\section*{Darwin's oscillator model and the free-carrier moment}

\subsection*{Statement}

A carrier of charge $-e$ and effective mass $m$ moves in a plane, in a parabolic well of angular frequency $\omega_0$, with a magnetic field $B>0$ normal to the plane. Write
\begin{equation}
\omega_c=\frac{eB}{m},\qquad \Omega=\sqrt{\omega_0^2+\frac{\omega_c^2}{4}},\qquad \omega_\pm=\Omega\pm\frac{\omega_c}{2},\qquad \mu^*=\frac{e\hbar}{2m}.
\label{def}
\end{equation}
The partition function at temperature $T$ is
\begin{equation}
Z=\frac{1}{4\sinh(\hbar\omega_+/2kT)\,\sinh(\hbar\omega_-/2kT)},
\label{Z}
\end{equation}
and the mean moment along the field is
\begin{equation}
M=-\frac{\mu^*}{2\Omega}\left[\omega_+\coth\frac{\hbar\omega_+}{2kT}-\omega_-\coth\frac{\hbar\omega_-}{2kT}\right].
\label{M}
\end{equation}
It has three limits:
\begin{equation}
M\to-\frac{e^2\hbar B}{4m^2\omega_0}\qquad (T=0,\ \omega_c\ll\omega_0),
\label{cold}
\end{equation}
\begin{equation}
M\to-\frac{\mu^{*2}B}{3kT}\qquad (kT\gg\hbar\omega_+),
\label{hot}
\end{equation}
\begin{equation}
M\to-\mu^*L\!\left(\frac{\mu^*B}{kT}\right),\quad L(y)=\coth y-\frac1y\qquad (\omega_0\to0,\ B\ \mbox{and}\ T\ \mbox{fixed}).
\label{free}
\end{equation}
The first is Langevin's diamagnetism of a bound charge, the second Landau's diamagnetism of a carrier that obeys Boltzmann statistics. The third holds at every ratio of $\mu^*B$ to $kT$. The smallest model that yields it has a single oscillator mode, whose levels have a degeneracy proportional to $B$.

\subsection*{Conventions}

SI units are used, and $e>0$. The moment is $M=kT\,\partial\ln Z/\partial B$, taken at fixed $T$ and $\omega_0$, or at fixed $T$ and area where there is no well. One carrier is treated, so Boltzmann weights apply. Its spin is left out, and $m$ is isotropic in the plane. The setting is a model two-dimensional semiconductor channel with a dilute population of independent carriers.

\subsection*{The smallest model: one mode}

Let the carrier be free in an area $A$, and let edge states be left out. Its levels are the Landau levels
\begin{equation}
E_n=\hbar\omega_c\left(n+\frac12\right)=\mu^*B\,(2n+1),\qquad n=0,1,2,\ldots,
\end{equation}
each with one state per flux quantum $h/e$ through the area, that is, with degeneracy $g=eBA/h$. With $y=\mu^*B/kT$ the geometric series gives
\begin{equation}
Z_1=g\sum_{n=0}^{\infty}e^{-(2n+1)y}=\frac{eBA}{h}\,\frac{1}{2\sinh y}.
\label{Z1}
\end{equation}
The field enters twice, through the level energies and through $g$. Differentiation of $\ln Z_1=\ln B-\ln\sinh y+\mbox{const}$ gives
\begin{equation}
M_1=\frac{kT}{B}-\mu^*\coth y=-\mu^*L(y).
\label{M1}
\end{equation}
The term $-\mu^*\coth y$ is the thermal mean of the level moments $-\partial E_n/\partial B=-\mu^*(2n+1)$. The term $kT/B$ comes from the degeneracy and is paramagnetic. As $y\to0$ each term diverges as $1/y$ in units of $\mu^*$. The divergences cancel, and $\coth y=1/y+y/3+\ldots$ leaves $M_1=-\mu^*y/3$, which is (\ref{hot}). As $y\to\infty$, $L\to1$ and $M_1\to-\mu^*$, the moment of the lowest level.

The function $L$ also describes a classical dipole of fixed magnitude $\mu$ that is free to rotate. Its mean moment is
\begin{equation}
\mu\,\frac{\int_{-1}^{1}s\,e^{s\mu B/kT}\,ds}{\int_{-1}^{1}e^{s\mu B/kT}\,ds}=+\mu L\!\left(\frac{\mu B}{kT}\right),
\end{equation}
where $s$ is the cosine of the angle between dipole and field. The free carrier has the same function with $\mu=\mu^*$ and the opposite sign.

\subsection*{The model in numbers}

Take an assumed effective mass of 0.1 free-electron masses, a field of 5 T and a temperature of 20 K. Then $\mu^*$ is 10.0 Bohr magnetons, the level spacing $\hbar\omega_c$ is 5.79 meV, and $kT$ is 1.72 meV. The argument of the Langevin function is $y=$ 1.679, and
\begin{equation}
-\frac{M_1}{\mu^*}=\coth y-\frac1y=\mbox{1.072}-\mbox{0.5955}=\mbox{0.4766}.
\end{equation}
The moment is therefore 4.77 Bohr magnetons, directed against the field. The linear law (\ref{hot}) would give $y/3=$ 0.5598 in place of $L(y)$, which is too large because $y$ is not small here. At 300 K and the same field, $y=$ 0.1120. There $L(y)=$ 0.03729 and $y/3=$ 0.03732.

\subsection*{Proof of the general statement: two modes}

\paragraph{Spectrum.} In the symmetric gauge $\mathbf A=(B/2)(-y,x)$, where $x$ and $y$ are for the moment Cartesian coordinates, the Hamiltonian is
\begin{equation}
H=\frac{(\mathbf p+e\mathbf A)^2}{2m}+\frac{m\omega_0^2r^2}{2}
=\frac{p^2}{2m}+\frac{m\Omega^2r^2}{2}+\frac{\omega_c}{2}L_z .
\label{H}
\end{equation}
The cross term of the square has given $\omega_cL_z/2$, and the term in $A^2$ has raised $\omega_0^2$ to $\Omega^2$. Let $a_x$ and $a_y$ be the lowering operators of the two Cartesian oscillators of frequency $\Omega$, and set $a_\pm=(a_x\mp ia_y)/\sqrt2$. These are two independent modes with number operators $n_\pm=a_\pm^\dagger a_\pm$. They satisfy $n_++n_-=n_x+n_y$ and $L_z=\hbar(n_+-n_-)$. Hence
\begin{equation}
E=\hbar\Omega(n_++n_-+1)+\frac{\hbar\omega_c}{2}(n_+-n_-)
=\hbar\omega_+\left(n_++\frac12\right)+\hbar\omega_-\left(n_-+\frac12\right).
\label{E}
\end{equation}

\paragraph{Partition function and moment.} The sums over $n_+$ and $n_-$ are independent geometric series. Each gives $1/[2\sinh(\hbar\omega_\pm/2kT)]$, and their product is (\ref{Z}). From (\ref{def}),
\begin{equation}
\frac{\partial\omega_\pm}{\partial B}=\frac{e}{2m}\left(\frac{\omega_c}{2\Omega}\pm1\right)=\pm\frac{e}{2m}\,\frac{\omega_\pm}{\Omega}.
\end{equation}
The fast mode stiffens with the field and the slow mode softens. Insertion into
\begin{equation}
M=-\frac{\hbar}{2}\left[\coth\frac{\hbar\omega_+}{2kT}\,\frac{\partial\omega_+}{\partial B}+\coth\frac{\hbar\omega_-}{2kT}\,\frac{\partial\omega_-}{\partial B}\right]
\end{equation}
gives (\ref{M}).

\paragraph{Sign.} With $u=\hbar\omega/2kT$,
\begin{equation}
\frac{d}{d\omega}\left(\omega\coth u\right)=\coth u-\frac{u}{\sinh^2u}=\frac{\sinh2u-2u}{2\sinh^2u}>0 .
\label{slope}
\end{equation}
Since $\omega_+>\omega_-$, the bracket in (\ref{M}) is positive. The moment opposes the field for every $T>0$ and every $\omega_0>0$.

\paragraph{Weak field.} For $\omega_c\to0$ at fixed $T$ and $\omega_0$, the bracket in (\ref{M}) is $\omega_c$ times the slope (\ref{slope}) at $\omega_0$. With $u_0=\hbar\omega_0/2kT$,
\begin{equation}
M=-\frac{\mu^*\omega_c}{2\omega_0}\left[\coth u_0-\frac{u_0}{\sinh^2u_0}\right].
\label{weak}
\end{equation}
For $T\to0$ the square bracket tends to 1, and $\mu^*\omega_c/2\omega_0=e^2\hbar B/4m^2\omega_0$ gives (\ref{cold}). For $u_0\to0$ it tends to $2u_0/3$, and $\hbar\omega_c=2\mu^*B$ gives (\ref{hot}).

\paragraph{Zero temperature at any field.} The ground-state energy is $\hbar\Omega$, so
\begin{equation}
M=-\hbar\frac{\partial\Omega}{\partial B}=-\mu^*\frac{\omega_c}{2\Omega}.
\label{T0}
\end{equation}
For $\omega_0\to0$ at fixed $B$ this tends to $-\mu^*$, in agreement with the one-mode model. The coefficient of $B$ in (\ref{cold}) diverges in the same limit, but its premise $\omega_c\ll\omega_0$ then confines it to ever weaker fields.

\paragraph{High temperature at any ratio $\omega_c/\omega_0$.} Put $u_\pm=\hbar\omega_\pm/2kT$ and use $u\coth u=1+u^2/3-u^4/45+\ldots$. The constant terms cancel in (\ref{M}). With $\omega_+^2-\omega_-^2=2\Omega\omega_c$ and $\omega_+^2+\omega_-^2=2\omega_0^2+\omega_c^2$ the result is
\begin{equation}
M=-\frac{\mu^{*2}B}{3kT}\left[1-\frac{\hbar^2(2\omega_0^2+\omega_c^2)}{60\,(kT)^2}+\ldots\right].
\label{series}
\end{equation}
The well frequency has dropped out of the leading term, which is why a bound carrier and a free one share (\ref{hot}).

The loss of the well frequency from the leading term of (\ref{series}) is illustrated by $-M/\mu^*$ plotted against temperature at 5 T and 0.1 free-electron masses, for well energies $\hbar\omega_0$ of 5 meV and 20 meV and for the free carrier. Toward high temperature all three curves join Landau's line. Toward low temperature they leave it and level off, at a smaller moment the stiffer the well.

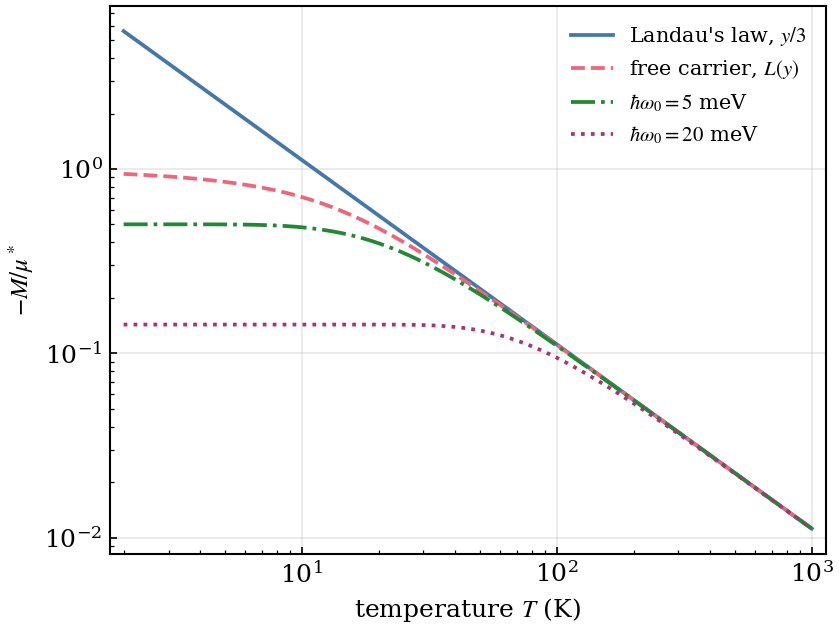

\paragraph{Classical limit.} The leading moment in (\ref{series}) is proportional to $\hbar^2$, so $M\to0$ as $\hbar\to0$ at fixed $T>0$. The classical phase-space integral confirms this. A shift of the momentum by $e\mathbf A$ removes the field from it, and
\begin{equation}
Z_{\rm cl}=\frac{1}{h^2}\,(2\pi mkT)\,\frac{2\pi kT}{m\omega_0^2}=\left(\frac{kT}{\hbar\omega_0}\right)^2
\end{equation}
does not depend on $B$. This is the Bohr--van Leeuwen theorem for the well.

\subsection*{How the two modes become one}

The product of the two frequencies is $\omega_+\omega_-=\omega_0^2$. For $\omega_0\to0$ at fixed $B$, therefore, $\omega_+\to\omega_c$ and $\omega_-\to0$ as $\omega_0^2/\omega_c$. The fast mode becomes the cyclotron mode. The factor of the slow mode in $Z$ becomes
\begin{equation}
\frac{1}{2\sinh(\hbar\omega_-/2kT)}\to\frac{kT}{\hbar\omega_-}\to\frac{kT\,\omega_c}{\hbar\omega_0^2}=\frac{eB}{h}A_T,\qquad A_T=\frac{2\pi kT}{m\omega_0^2}.
\label{area}
\end{equation}
Here $A_T=\int e^{-m\omega_0^2r^2/2kT}\,d^2r$ is the area over which the classical carrier spreads in the well. It does not depend on $B$. The slow mode has turned into the Landau degeneracy of the area $A_T$, and $Z$ has turned into $Z_1$ with $A=A_T$.

The moment follows in the same way. In (\ref{M}) $\Omega\to\omega_c/2$ and $\omega_-\coth(\hbar\omega_-/2kT)\to2kT/\hbar$, so that
\begin{equation}
M\to-\frac{\mu^*}{\omega_c}\left[\omega_c\coth\frac{\hbar\omega_c}{2kT}-\frac{2kT}{\hbar}\right]=-\mu^*\left[\coth y-\frac1y\right],\qquad y=\frac{\mu^*B}{kT},
\end{equation}
which is (\ref{free}). The paramagnetic term $kT/B$ of the one-mode model is the contribution of the softening slow mode.

\subsection*{Comparison in numbers}

The table gives $-M/\mu^*$ from the two-mode formula (\ref{M}) at 5 T for three assumed well energies $\hbar\omega_0$. The last row is the one-mode value $L(y)$.

\begin{center}
\begin{tabular}{lcc}
\hline
$\hbar\omega_0$ (meV) & $-M/\mu^*$ at 20 K & $-M/\mu^*$ at 300 K\\
\hline
5 & 0.3955 & 0.037240\\
1 & 0.4727 & 0.037284\\
0.1 & 0.4765 & 0.037286\\
0 (one mode) & 0.4766 & 0.037286\\
\hline
\end{tabular}
\end{center}

At both temperatures the moment grows in magnitude toward the one-mode value as the well is opened. In the first row it falls short of that value by 17.0 per cent at 20 K and by 0.12 per cent at 300 K. The second shortfall is the smaller one.

The degeneracy can be compared too. For $\hbar\omega_0=$ 1 meV at 20 K the slow-mode factor $1/[2\sinh(\hbar\omega_-/2kT)]$ is 10.26, and the number of flux quanta through $A_T$ is 9.976.

For the bound limit take $\hbar\omega_0=$ 5 meV, $T=0$ and a field of 0.5 T. The weak-field law (\ref{cold}) gives $-M/\mu^*=$ 0.05788, and (\ref{T0}) gives 0.05779.

\subsection*{From Langevin to Landau in one formula}

The two terms of (\ref{weak}) have separate origins. In (\ref{H}) the field appears as $(eB/2m)L_z+e^2B^2r^2/8m$. At $B=0$, $L_z$ commutes with the Hamiltonian and has zero mean. To first order in $B$ the moment is therefore
\begin{equation}
M=-\frac{e^2B}{4m}\langle r^2\rangle+\left(\frac{e}{2m}\right)^2\frac{\langle L_z^2\rangle}{kT}\,B,
\label{split}
\end{equation}
with averages taken at zero field:
\begin{equation}
\langle r^2\rangle=\frac{\hbar}{m\omega_0}\coth u_0,\qquad
\langle L_z^2\rangle=\frac{\hbar^2}{2\sinh^2u_0}.
\end{equation}
The second average is $\hbar^2$ times the sum of the variances of $n_+$ and $n_-$, each equal to $1/(4\sinh^2u_0)$. Insertion reproduces (\ref{weak}) term by term.

At $T=0$ the angular momentum does not fluctuate. Langevin's term remains, with $\langle r^2\rangle=\hbar/m\omega_0$, and equals (\ref{cold}). As $T$ rises the orbit spreads and the diamagnetic term grows, while the fluctuating orbital moment adds a paramagnetic term. For $kT\gg\hbar\omega_0$ both terms have the leading magnitude $e^2kTB/(2m^2\omega_0^2)$, which contains no $\hbar$. These classical parts cancel, and the remainder is Landau's $-\mu^{*2}B/3kT$.